**Electromechanical instability of a soft polymer film**

**Problem**

A model film stands for low-density polyethylene at 370 K. It has unstrained thickness d₀ = 25 μm and lies between two flat electrodes. Its relative permittivity εᵣ = 2.2 and its Young's modulus at this temperature, Y = 10 MPa, are assumed values. Both are taken as independent of strain and field, and ε = εᵣε₀.

The film has thickness d under a voltage V. The true field is E = V/d and the apparent field is V/d₀. Compressive stress is counted positive. The elastic stress follows the logarithmic strain, p = Y ln(d₀/d).

In parts (a) to (c), use the Stark–Garton model: the load is the attraction between the electrodes per unit area, calculated at fixed electrode area, and the stress that the field exerts in the plane of the film is left out.

(a) Derive the largest voltage at which the film can be in equilibrium, and the thickness there.

(b) Evaluate this voltage, the true field and the apparent field.

(c) Find the equilibrium thicknesses at V₁ = 8 kV and decide which is stable.

(d) Now let the film be incompressible, with electrodes that stretch freely with it, and include the in-plane stress. Does the film still withstand V₁?

**Solution**

**(a) The largest voltage.** Neglecting fringe fields, the capacitance of electrodes of area A is C = εA/d. At constant voltage the force along d is ½V² dC/dd = −εAV²/(2d²). The minus sign means attraction, so the compressive load per unit area is εV²/(2d²). Equilibrium requires

εV²/(2d²) = Y ln(d₀/d).

With the thickness ratio λ = d/d₀ this becomes

V² = (2Yd₀²/ε) λ² ln(1/λ).

The derivative of the last factor is

d/dλ [λ² ln(1/λ)] = λ[2 ln(1/λ) − 1].

It is negative for λ > e^(−1/2) and positive for λ < e^(−1/2). As the film thins from λ = 1, the equilibrium voltage therefore rises to a maximum at

λ_c = e^(−1/2) = 0.607

and then falls. Since ln(1/λ_c) = ½ and λ_c² = 1/e, the maximum is

V_c = e^(−1/2) d₀ √(Y/ε).

The apparent and true fields at this point are

V_c/d₀ = e^(−1/2) √(Y/ε), E_c = V_c/(λ_c d₀) = √(Y/ε).

Above V_c the electrical load exceeds the elastic stress at every thickness, so the model film has no equilibrium and collapses.

**(b) Numerical values.** The permittivity is

ε = εᵣε₀ = 1.95 × 10⁻¹¹ C V⁻¹ m⁻¹.

Because 1 Pa = 1 C V m⁻³, the quotient Y/ε has the unit V² m⁻², and its root is a field:

E_c = √(1.00 × 10⁷ Pa / 1.95 × 10⁻¹¹ C V⁻¹ m⁻¹) = 7.16 × 10⁸ V/m = 716 MV/m.

The apparent field is

V_c/d₀ = 0.607 × 716 MV/m = 435 MV/m,

and the voltage is

V_c = 4.35 × 10⁸ V/m × 2.50 × 10⁻⁵ m = 10.9 kV.

The thickness at the maximum is λ_c d₀ = 15.2 μm. The elastic stress there is Y/2 = 5.00 MPa, equal to the load εE_c²/2.

**(c) Equilibria at V₁.** The voltage V₁ is below V_c. The equilibrium condition reads

λ² ln(1/λ) = k, k = εV₁²/(2Yd₀²) = 0.0997.

The left side vanishes at λ = 1 and as λ → 0, and has its single maximum at λ_c. There are thus two roots, one on each side of λ_c:

λ₁ = 0.879, d₁ = 22.0 μm;
λ₂ = 0.280, d₂ = 7.00 μm.

An equilibrium is stable if a small thinning makes the elastic stress exceed the load. The difference, elastic stress minus load, must therefore have a negative derivative with respect to λ. At equilibrium this derivative is

−(Y/λ)[1 − 2 ln(1/λ)],

which is negative for λ > λ_c. The state d₁ is stable and d₂ is unstable. In the stable state the true field is V₁/d₁ = 364 MV/m.

**(d) Including the in-plane stress.** At constant volume v = Ad, the capacitance is C = εv/d². For a thinning by δd > 0, the electrical work at constant voltage, after subtracting the increase of stored field energy, is

½V² |dC/dd| δd = εvV² δd/d³.

The elastic energy rises by vY ln(d₀/d) δd/d. Equating the two gives

εV²/d² = Y ln(d₀/d).

The effective load is twice that of part (a). The critical ratio λ_c is unchanged, while the voltage and both critical fields are divided by √2:

V_c′ = V_c/√2 = 7.68 kV.

This is below V₁ = 8 kV. The film that had a stable state in part (c) now has no equilibrium at V₁ and collapses.

The plot below shows the equilibrium voltage against the thickness ratio λ for both models, with d₀ = 25 μm, Y = 10 MPa and εᵣ = 2.2 held fixed. Both curves peak at the same λ_c. The line at V₁ cuts the curve without in-plane stress twice, at λ₁ and λ₂, but passes just above the maximum of the other.

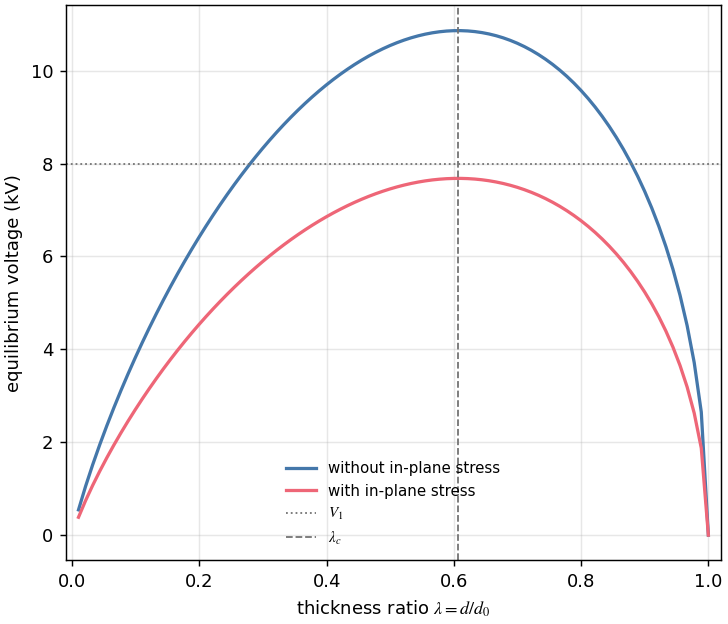

